\section*{Charge control of a Schottky-gated two-dimensional electron gas}

\subsection*{Question}

A Pt gate lies on an InAlAs barrier of thickness $d$. Below the barrier follow an InGaAs channel of width $w$, a lower InAlAs barrier and the InP substrate. Derive the sheet density $n_s$ of the channel electrons as a function of the gate voltage $V_g$, find the threshold voltage for two doping profiles, linearise the result, and evaluate it for a model structure of this kind.

\paragraph{Conventions.} SI units are used, and $q>0$ is the elementary charge. The coordinate $z$ runs from the gate ($z=0$) into the crystal. The barrier fills $0<z<d$ and the channel $d<z<d+w$. $\mathcal F(z)$ is the $z$ component of the electric field, $\psi(z)$ the electrostatic potential and $E_c(z)$ the conduction band edge. $V_g$ is the voltage of the gate relative to the channel. The barrier height $\phi_B$ is in volts; the band offset $\Delta E_c$ and the Fermi energy $E_F$ are energies.

\paragraph{Premises.}
\begin{enumerate}
\item All quantities depend on $z$ alone. The barrier has permittivity $\varepsilon$, the channel $\varepsilon_c$.
\item The barrier is fully depleted: its charge density is $qN(z)$, where $N(z)$ is the density of ionised donors. The heterointerfaces carry no fixed charge.
\item There is no charge below the channel, and the field there is zero.
\item The channel has the Fermi level $\mu_c$ and the gate metal $\mu_g=\mu_c-qV_g$. The Schottky barrier is independent of bias: $E_c(0^+)=\mu_g+q\phi_B$.
\item At the upper heterointerface $E_c(d^-)=E_c(d^+)+\Delta E_c$ with $\Delta E_c>0$.
\item The Fermi energy is counted from the channel band edge at this interface: $E_F=\mu_c-E_c(d^+)$.
\item The channel has hard walls and a parabolic band of mass $m$ with two spin states. The lowest subband alone is occupied, and its envelope is that of the field-free well. The electrons interact through their mean electrostatic potential.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Field in the barrier.} Gauss's law reads $\mathrm{d}(\varepsilon\mathcal F)/\mathrm{d}z=\rho$. Integrate it across the channel. The displacement is zero at the lower edge by premise 3, and the channel holds the charge $-qn_s$ per area. Hence
\begin{equation}
0-\varepsilon\mathcal F(d^-)=-qn_s ,\qquad \varepsilon\mathcal F(d^-)=qn_s .
\label{eq:gauss}
\end{equation}
The field at the interface points from the barrier to the electrons. A second integration, from a plane $z$ in the barrier to $d$, gives
\begin{equation}
\varepsilon\mathcal F(z)=qn_s-q\int_z^d N(z')\,\mathrm{d}z' .
\label{eq:field}
\end{equation}

\paragraph{(b) Potential across the barrier.} With $\mathcal F=-\mathrm{d}\psi/\mathrm{d}z$,
\begin{equation}
\psi(d)-\psi(0)=-\frac{qn_sd}{\varepsilon}
+\frac{q}{\varepsilon}\int_0^d\mathrm{d}z\int_z^d\mathrm{d}z'\,N(z') .
\label{eq:double}
\end{equation}
The double integral covers the region $0<z<z'<d$. Taken over $z$ first, at fixed $z'$, the inner integral gives the factor $z'$. The first moment of the doping remains:
\begin{equation}
\psi(d)-\psi(0)=-\frac{qn_sd}{\varepsilon}
+\frac{q}{\varepsilon}\int_0^d zN(z)\,\mathrm{d}z .
\label{eq:moment}
\end{equation}

The same difference follows from the band edges. Premises 4 to 6 give
\begin{equation}
E_c(0^+)=\mu_c-qV_g+q\phi_B ,\qquad
E_c(d^-)=\mu_c-E_F+\Delta E_c .
\label{eq:edges}
\end{equation}
Inside the barrier $E_c$ equals a constant minus $q\psi$, so that $q[\psi(d)-\psi(0)]=E_c(0^+)-E_c(d^-)$ and
\begin{equation}
\psi(d)-\psi(0)=\phi_B-V_g+\frac{E_F}{q}-\frac{\Delta E_c}{q} .
\label{eq:bands}
\end{equation}
Equate (\ref{eq:moment}) and (\ref{eq:bands}) and solve for the channel charge:
\begin{equation}
qn_s=\frac{\varepsilon}{d}\left(V_g-V_T-\frac{E_F}{q}\right),
\label{eq:control}
\end{equation}
\begin{equation}
V_T=\phi_B-\frac{\Delta E_c}{q}-\frac{q}{\varepsilon}\int_0^d zN(z)\,\mathrm{d}z .
\label{eq:VT}
\end{equation}
This is the charge-control law. It rests on premises 1 to 6 and holds for any relation between $E_F$ and $n_s$.

\paragraph{(c) Threshold voltage for two profiles.} Let the layer $0<z<d_d$ next to the gate be doped uniformly with density $N_d$, and let the spacer $d_d<z<d$ be undoped. The first moment is $N_dd_d^2/2$, and
\begin{equation}
V_T=\phi_B-\frac{\Delta E_c}{q}-\frac{qN_dd_d^2}{2\varepsilon} .
\label{eq:VTuniform}
\end{equation}
For a donor sheet of density $N_\delta$ per area at the distance $d_1$ from the gate, $N(z)=N_\delta\,\delta(z-d_1)$, the first moment is $N_\delta d_1$, and
\begin{equation}
V_T=\phi_B-\frac{\Delta E_c}{q}-\frac{qN_\delta d_1}{\varepsilon} .
\label{eq:VTsheet}
\end{equation}
The two results agree when $N_\delta=N_dd_d$ and $d_1=d_d/2$: a uniform layer acts on the threshold like a sheet of the same dose at its centre. At a fixed dose, a sheet farther from the gate makes $V_T$ more negative.

\paragraph{(d) Fermi energy of the channel.} Put $x=z-d$. The normalised ground-state envelope of the hard-wall well and its energy are
\begin{equation}
\chi(x)=\sqrt{\frac{2}{w}}\,\sin\frac{\pi x}{w},\qquad
E_w=\frac{\pi^2\hbar^2}{2mw^2} .
\label{eq:well}
\end{equation}
The fraction of the electrons that lies deeper than $x$ is
\begin{equation}
G(x)=\int_x^w\chi^2(x')\,\mathrm{d}x'
=1-\frac{x}{w}+\frac{1}{2\pi}\sin\frac{2\pi x}{w} .
\label{eq:G}
\end{equation}
Gauss's law between $x$ and the field-free lower edge gives $\varepsilon_c\mathcal F=qn_sG(x)$. The potential energy of an electron, counted from $E_c(d^+)$, is therefore
\begin{equation}
U(x)=q\int_0^x\mathcal F\,\mathrm{d}x'
=\frac{q^2n_s}{\varepsilon_c}\int_0^xG(x')\,\mathrm{d}x' .
\label{eq:U}
\end{equation}
Its mean value in the state $\chi$ follows by exchange of the order of integration. At fixed $x'$ the integral of $\chi^2$ over $x>x'$ is again $G(x')$:
\begin{equation}
\langle U\rangle=\frac{q^2n_s}{\varepsilon_c}\int_0^wG^2(x')\,\mathrm{d}x'
=\gamma\,\frac{q^2w}{\varepsilon_c}\,n_s .
\label{eq:meanU}
\end{equation}
With $t=x'/w$ the number $\gamma$ is the sum of three integrals,
\begin{equation}
\gamma=\int_0^1(1-t)^2\mathrm{d}t
+\frac1\pi\int_0^1(1-t)\sin(2\pi t)\,\mathrm{d}t
+\frac{1}{4\pi^2}\int_0^1\sin^2(2\pi t)\,\mathrm{d}t .
\label{eq:gammaint}
\end{equation}
The first is $1/3$. In the second, integration by parts gives $1/(2\pi)$ for the integral. In the third, the mean of the squared sine is $1/2$. Thus
\begin{equation}
\gamma=\frac13+\frac{1}{2\pi^2}+\frac{1}{8\pi^2}
=\frac13+\frac{5}{8\pi^2} .
\label{eq:gamma}
\end{equation}
By premise 7 the subband edge is the expectation value of kinetic plus potential energy, $E_1=E_w+\langle U\rangle$.

The in-plane states with wave number below $k$ number $k^2/(2\pi)$ per area, spin included. With the in-plane energy $\hbar^2k^2/(2m)$ the density of states per area is the constant $g=m/(\pi\hbar^2)$. Integration of the Fermi function from the subband edge gives
\begin{equation}
n_s=g\int_{E_1}^{\infty}\frac{\mathrm{d}E}{1+e^{(E-E_F)/k_BT}}
=gk_BT\,\ln\!\left[1+e^{(E_F-E_1)/k_BT}\right],
\label{eq:density}
\end{equation}
where $E$ is counted from $E_c(d^+)$. Solve for $E_F$ and insert $E_1$:
\begin{equation}
E_F(n_s)=E_w+\gamma\frac{q^2w}{\varepsilon_c}n_s
+k_BT\ln\!\left(e^{n_s/(gk_BT)}-1\right).
\label{eq:EF}
\end{equation}
This function increases strictly from $-\infty$ at $n_s\to0$ to $+\infty$ at $n_s\to\infty$. The same is true of $qn_sd/\varepsilon+E_F(n_s)/q$, which by (\ref{eq:control}) must equal $V_g-V_T$. Each gate voltage therefore fixes one positive density. In particular, $n_s$ is positive at $V_g=V_T$, where $E_F=-q^2n_sd/\varepsilon$.

\paragraph{(e) Linearisation.} Replace $E_F(n_s)$ by its tangent at a reference density $n_0$:
\begin{equation}
E_F\simeq E_{F0}+a\,n_s,\qquad
a=\left.\frac{\mathrm{d}E_F}{\mathrm{d}n_s}\right|_{n_0},\qquad
E_{F0}=E_F(n_0)-a\,n_0 .
\label{eq:tangent}
\end{equation}
With $u_0=n_0/(gk_BT)$, differentiation of (\ref{eq:EF}) yields
\begin{equation}
a=\gamma\frac{q^2w}{\varepsilon_c}+\frac{1}{g\left(1-e^{-u_0}\right)} .
\label{eq:a}
\end{equation}
In the intercept the terms proportional to $\gamma$ cancel. With $\ln(e^{u_0}-1)=u_0+\ln(1-e^{-u_0})$ the rest becomes
\begin{equation}
E_{F0}=E_w-k_BT\left[\frac{u_0}{e^{u_0}-1}-\ln\!\left(1-e^{-u_0}\right)\right].
\label{eq:EF0}
\end{equation}
Insert the tangent into (\ref{eq:control}) and collect the terms in $n_s$:
\begin{equation}
\frac{q}{\varepsilon}\left(d+\frac{\varepsilon a}{q^2}\right)n_s
=V_g-V_T-\frac{E_{F0}}{q} .
\label{eq:collect}
\end{equation}
Hence
\begin{equation}
n_s=\frac{\varepsilon\,(V_g-V_{\rm off})}{q\,(d+\delta d)},\qquad
\delta d=\frac{\varepsilon a}{q^2},\qquad
V_{\rm off}=V_T+\frac{E_{F0}}{q} ,
\label{eq:linear}
\end{equation}
for $V_g>V_{\rm off}$. The rise of the Fermi energy with density acts like an additional barrier thickness $\delta d$, and its intercept shifts the threshold from $V_T$ to $V_{\rm off}$. By (\ref{eq:a}) the added thickness has two parts,
\begin{equation}
\delta d=\gamma\frac{\varepsilon}{\varepsilon_c}w
+\frac{\varepsilon}{q^2g\left(1-e^{-u_0}\right)} .
\label{eq:parts}
\end{equation}
The first comes from the electrostatic depth of the charge in the channel, the second from the finite density of states. The differential gate capacitance per area is $q\,\mathrm{d}n_s/\mathrm{d}V_g=\varepsilon/(d+\delta d)$.

The sign of the linearisation error follows from the second derivative. With $u=n_s/(gk_BT)$,
\begin{equation}
\frac{\mathrm{d}^2E_F}{\mathrm{d}n_s^2}
=-\frac{1}{g^2k_BT}\,\frac{e^{-u}}{\left(1-e^{-u}\right)^2}<0 .
\label{eq:concave}
\end{equation}
The tangent lies above the curve except at $n_0$. An overestimated $E_F$ in (\ref{eq:control}) lowers the density, so the linear law gives a smaller $n_s$ than the full equation at every voltage except the one that belongs to $n_0$.

\paragraph{(f) Numerical illustration.} The model structure has the layer sequence of the question and a donor sheet in the barrier. Its material parameters are assumed, and the results are those of the model.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status\\ \hline
$d$ & 20 nm & given\\
$d_1$ & 16 nm & given\\
$N_\delta$ & 4 × 10¹² cm$^{-2}$ & given\\
$w$ & 8 nm & given\\
$T$ & 300 K & given\\
$V_g$ & $-0.2$ V & given\\
$n_0$ & 1.2 × 10¹² cm$^{-2}$ & given\\
$\varepsilon/\varepsilon_0$ & 12.5 & assumed\\
$\varepsilon_c/\varepsilon_0$ & 14 & assumed\\
$\phi_B$ & 0.8 V & assumed\\
$\Delta E_c$ & 0.5 eV & assumed\\
$m/m_e$ & 0.04 & assumed
\end{tabular}
\end{center}

\emph{Threshold.} The donor term of (\ref{eq:VTsheet}) is $qN_\delta d_1/\varepsilon=$ 0.926 V, which gives $V_T=-0.626$ V.

\emph{Fermi energy.} The well energy is $E_w=$ 0.147 eV. At the reference density $u_0=$ 2.78, and (\ref{eq:EF0}) gives $E_{F0}=$ 0.140 eV.

\emph{Added thickness.} The electrostatic part of (\ref{eq:parts}) is 2.83 nm and the density-of-states part is 4.41 nm. Together $\delta d=$ 7.24 nm.

\emph{Density.} The offset voltage is $V_{\rm off}=-0.486$ V. The linear law (\ref{eq:linear}) then yields
\begin{center}
$n_s=$ 7.253 × 10¹¹ cm$^{-2}$.
\end{center}
The numerical root of (\ref{eq:control}) with the full function (\ref{eq:EF}) is 7.297 × 10¹¹ cm$^{-2}$, with $E_F=$ 0.215 eV. The linear value is lower by 0.61 per cent, with the sign derived in part (e).

The linear law (\ref{eq:linear}) is set against the full solution of (\ref{eq:control}) and (\ref{eq:EF}) as the gate voltage varies, with the reference density fixed at $n_0=$ 1.2 × 10¹² cm$^{-2}$ and the other parameters as in the table. The curves touch at $n_0$ and separate towards $V_{\rm off}$, where the linear density vanishes but the full solution keeps a tail. Below $V_{\rm off}$, outside the range of the linear law, its curve is drawn at zero.

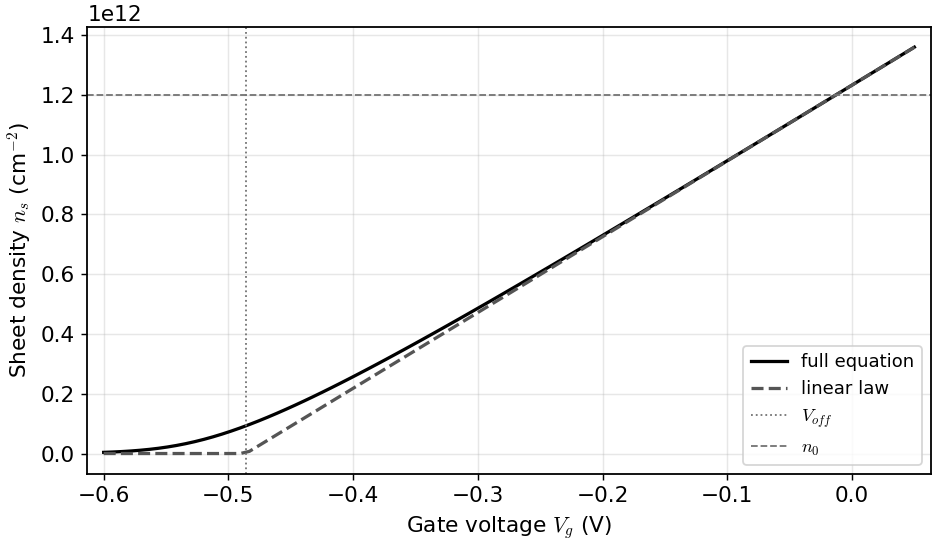

\emph{Check of the depletion premise.} Since $n_s<N_\delta$, the field (\ref{eq:field}) is negative between the gate and the sheet and positive between the sheet and the channel. The slope of $E_c$ is $q\mathcal F$, so the barrier band edge has its minimum at $d_1$. Its height above the channel Fermi level is
\begin{equation}
E_c(d_1)-\mu_c=\Delta E_c-E_F-\frac{q^2n_s(d-d_1)}{\varepsilon} .
\label{eq:check}
\end{equation}
With the full solution this is 0.243 eV. If the barrier states are in equilibrium with the channel, a state at this lowest edge has the Fermi occupation 8.4 × 10⁻⁵, and the states above it are occupied less.

\emph{Check of the one-subband premise.} The second level of the hard-wall well has the energy $4E_w$, and $U\ge0$ can but raise it. The density in the second subband is thus at most $gk_BT\ln[1+e^{(E_F-4E_w)/k_BT}]$, which is the fraction 3.3 × 10⁻⁷ of $n_s$.